Similarity-renormalised static GW self-energy

Result. For real orbitals, the second-order flow of the upfolded GW matrix gives the static correlation self-energy

Σ_pq(s) = Σ_K w_pK w_qK · (D_pK + D_qK)/(D_pK² + D_qK²) · [1 − exp(−(D_pK² + D_qK²) s)]

Here K = (r,ν) joins an orbital r to a neutral excitation ν, and D_pK is an energy difference defined below. The flow parameter s ≥ 0 has the dimension 1/energy².

1. Premises and conventions

- p, q and r label real spin orbitals with energies ε_p; i is occupied and a is empty.
- The RPA excitation energies are Ω_ν > 0. The real numbers w_pK are the couplings of the transition p–r to excitation ν. The set of K is finite.
- F is the Hartree–Fock matrix, so Σ contains correlation alone.
- C_K = ε_i − Ω_ν for K = (i,ν), and C_K = ε_a + Ω_ν for K = (a,ν).
- D_pK = ε_p − C_K. This is ε_p − ε_i + Ω_ν for occupied r and ε_p − ε_a − Ω_ν for empty r.

Away from its poles the GW correlation self-energy is

Σ_pq(ω) = Σ_K w_pK w_qK/(ω − C_K)

For the order count, w is of first order in a marker λ, and F − ε is of second order, where ε = diag(ε_p). This covers a Hartree–Fock start, where F = ε. It also covers the self-consistent solution, where F + Σ(s) = ε and hence F − ε = −Σ(s), which is quadratic in w.

2. The upfolded matrix

Collect the couplings in a matrix W with elements w_pK, set C = diag(C_K), and form

H = [ F   W ]
    [ Wᵀ  C ]

Let (x, y) be an eigenvector with eigenvalue ω. The lower row reads Wᵀx + Cy = ωy, so y = (ω − C)⁻¹Wᵀx when ω differs from every C_K. Inserted in the upper row, this gives

[F + W(ω − C)⁻¹Wᵀ] x = ω x

The second term in the bracket is Σ(ω). The frequency-independent matrix H therefore carries the dynamical GW problem.

3. The flow

Let H(s) = U(s) H U(s)ᵀ with dU/ds = ηU, U(0) = 1 and ηᵀ = −η. Then d(UᵀU)/ds = Uᵀ(ηᵀ + η)U = 0, so U stays orthogonal and the eigenvalues of H(s) do not change. Differentiation gives

dH/ds = [η, H]

Write the blocks of H(s) as A (orbitals), B (the K space) and V (their coupling). Let H^d contain A and B, and H^o contain V and Vᵀ. The Wegner generator is η = [H^d, H^o]. With Y = AV − VB,

η = [  0   Y ]
    [ −Yᵀ  0 ]

Multiplying out [η, H] gives for the two blocks needed here

dA/ds = YVᵀ + VYᵀ = AVVᵀ + VVᵀA − 2VBVᵀ
dV/ds = YB − AY = 2AVB − A²V − VB²

Since H^d is block diagonal, cyclic permutation under the trace gives

d tr(H^d)²/ds = 2 tr(H^d[η, H]) = 2 tr(η[H^o, H^d]) = −2 tr(η²) = 2 tr(ηᵀη) ≥ 0

The sum tr(H^d)² + tr(H^o)² = tr H² is conserved, so tr(H^o)² cannot grow.

4. Expansion to second order

Reversing the sign of all K basis vectors reverses V and leaves A and B unchanged. This is the same as λ → −λ. Hence A and B contain even orders of λ, and V contains odd orders.

Order zero. V vanishes, so A = ε and B = C for all s.

Order one. With these diagonal matrices the equation for V becomes

dV_pK/ds = (2ε_pC_K − ε_p² − C_K²) V_pK = −D_pK² V_pK

With V_pK(0) = w_pK the solution is

V_pK(s) = w_pK exp(−D_pK² s)

Order two. Every term of dA/ds contains V twice, so the zeroth-order A and B suffice. Since ε_p + ε_q − 2C_K = D_pK + D_qK,

dA_pq/ds = Σ_K (D_pK + D_qK) w_pK w_qK exp(−(D_pK² + D_qK²) s)

The second-order part F − ε is present at s = 0 and does not enter the right-hand side at this order. Integration from 0 to s gives

A(s) = F + Σ(s) + O(λ⁴)

with Σ(s) as stated at the top. The static approximation drops the remaining coupling V(s) and solves

[F + Σ(s)] x = ε x

In a self-consistent calculation, the orbitals and energies obtained here are used to rebuild Σ(s) until they reproduce themselves.

5. Properties

Symmetry. Exchanging p and q leaves each term unchanged. Σ(s) is real and symmetric, hence Hermitian.

Start. At s = 0 the square bracket vanishes, so Σ(0) = 0.

Small denominators. Let R² = D_pK² + D_qK² and x = R√s. From |D_pK + D_qK| ≤ √2 R and 1 − exp(−x²) ≤ min(1, x²) ≤ x, the factor multiplying w_pK w_qK obeys

|factor| ≤ √2 [1 − exp(−R²s)]/R ≤ √(2s)

It is finite at every D for finite s. As both differences tend to zero, it tends to (D_pK + D_qK)s, that is, to zero. The value at R = 0 is defined by this limit.

Diagonal. For p = q,

Σ_pp(s) = Σ_K w_pK² [1 − exp(−2D_pK² s)]/D_pK

If no D_pK vanishes, s → ∞ gives Σ_K w_pK²/D_pK = Σ_pp(ε_p). This is the diagonal of the QSGW self-energy ½[Σ_pq(ε_p) + Σ_pq(ε_q)], evaluated with the same orbitals, energies and couplings.

At large D the diagonal factor [1 − exp(−2D²s)]/D follows its s → ∞ limit 1/D, whereas at small D it falls towards zero and 1/D keeps growing. Both are plotted for positive D on logarithmic axes, the factor at fixed s = 0.0003, 0.001 and 0.006 eV⁻². The larger s is, the smaller the D down to which the factor stays close to 1/D.

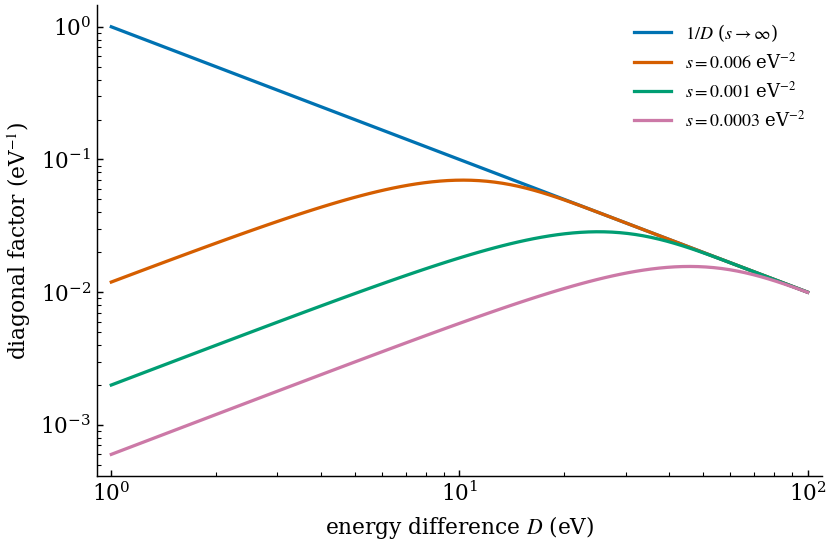

Off-diagonal. Write D and D′ for D_pK and D_qK, both non-zero. The QSGW factor is (D + D′)/(2DD′). It exceeds the s → ∞ factor by

(D + D′)(D − D′)²/[2DD′(D² + D′²)]

The two static matrices thus agree on the diagonal but in general differ off it.

6. Illustration: ionisation potential against s

Take a model closed-shell molecule, standing in for the H₂O problem. All its energies and couplings are assumed, so the results are the model's and not those of H₂O. It has an occupied orbital H and an empty orbital L of different symmetry, which therefore do not mix. Excitation 1 couples H to H and L to L; excitation 2 couples H to L. The excitation energies and couplings are held fixed while the orbital energies are made self-consistent.

Assumed parameters:

- Hartree–Fock energies: ε_H⁰ = −14 eV, ε_L⁰ = 4 eV
- Excitation energies: Ω₁ = 20 eV, Ω₂ = 12 eV
- Couplings: w_HH = 6 eV, w_LL = 2 eV, w_HL = 3 eV

Let G = ε_L − ε_H, G⁰ = ε_L⁰ − ε_H⁰ and f(D) = [1 − exp(−2D²s)]/D. For H the two differences are D = Ω₁ and D = −(G + Ω₂). For L they are D = −Ω₁ and D = G + Ω₂. Since f is odd,

Σ_HH(s) = w_HH² f(Ω₁) − w_HL² f(G + Ω₂)
Σ_LL(s) = −w_LL² f(Ω₁) + w_HL² f(G + Ω₂)

Subtracting the two quasiparticle equations gives one equation for the gap:

G = G⁰ − (w_HH² + w_LL²) f(Ω₁) + 2w_HL² f(G + Ω₂)

It has one non-negative solution. With z = 2D²s, D²f′(D) = (1 + 2z)exp(−z) − 1. The first term is positive and has its maximum 2exp(−½) < 2 at z = ½, so |f′(D)| < 1/D² at finite s > 0. The slope of the right-hand side is then below 2w_HL²/Ω₂² = 0.125, which is less than 1. At G = 0 the right-hand side is at least G⁰ − (w_HH² + w_LL²)/Ω₁ = 16 eV, which is positive. The difference between left and right thus rises steadily from a negative value and crosses zero once.

The ionisation potential is minus the energy of H:

I(s) = −ε_H⁰ − w_HH² f(Ω₁) + w_HL² f(G + Ω₂)

For s → ∞, f(D) → 1/D and the gap equation becomes quadratic in u = G + Ω₂:

u² − bu − 2w_HL² = 0, with b = G⁰ + Ω₂ − (w_HH² + w_LL²)/Ω₁

Its positive root is u = ½[b + √(b² + 8w_HL²)].

s (eV⁻²) | G (eV) | I (eV)
0 | 18.000 | 14.000
0.0003 | 17.823 | 13.741
0.001 | 17.402 | 13.261
0.003 | 16.802 | 12.674
0.006 | 16.645 | 12.529
∞ | 16.629 | 12.514

The ionisation potential falls from row to row, by 1.486 eV in total. In the last row, the coupling of H to excitation 1 lowers it by w_HH²/Ω₁ = 1.800 eV, and the coupling to L through excitation 2 raises it by w_HL²/(G + Ω₂) = 0.314 eV. Because Σ(s) is diagonal in this model, the last row is also its QSGW result at fixed excitation energies and couplings.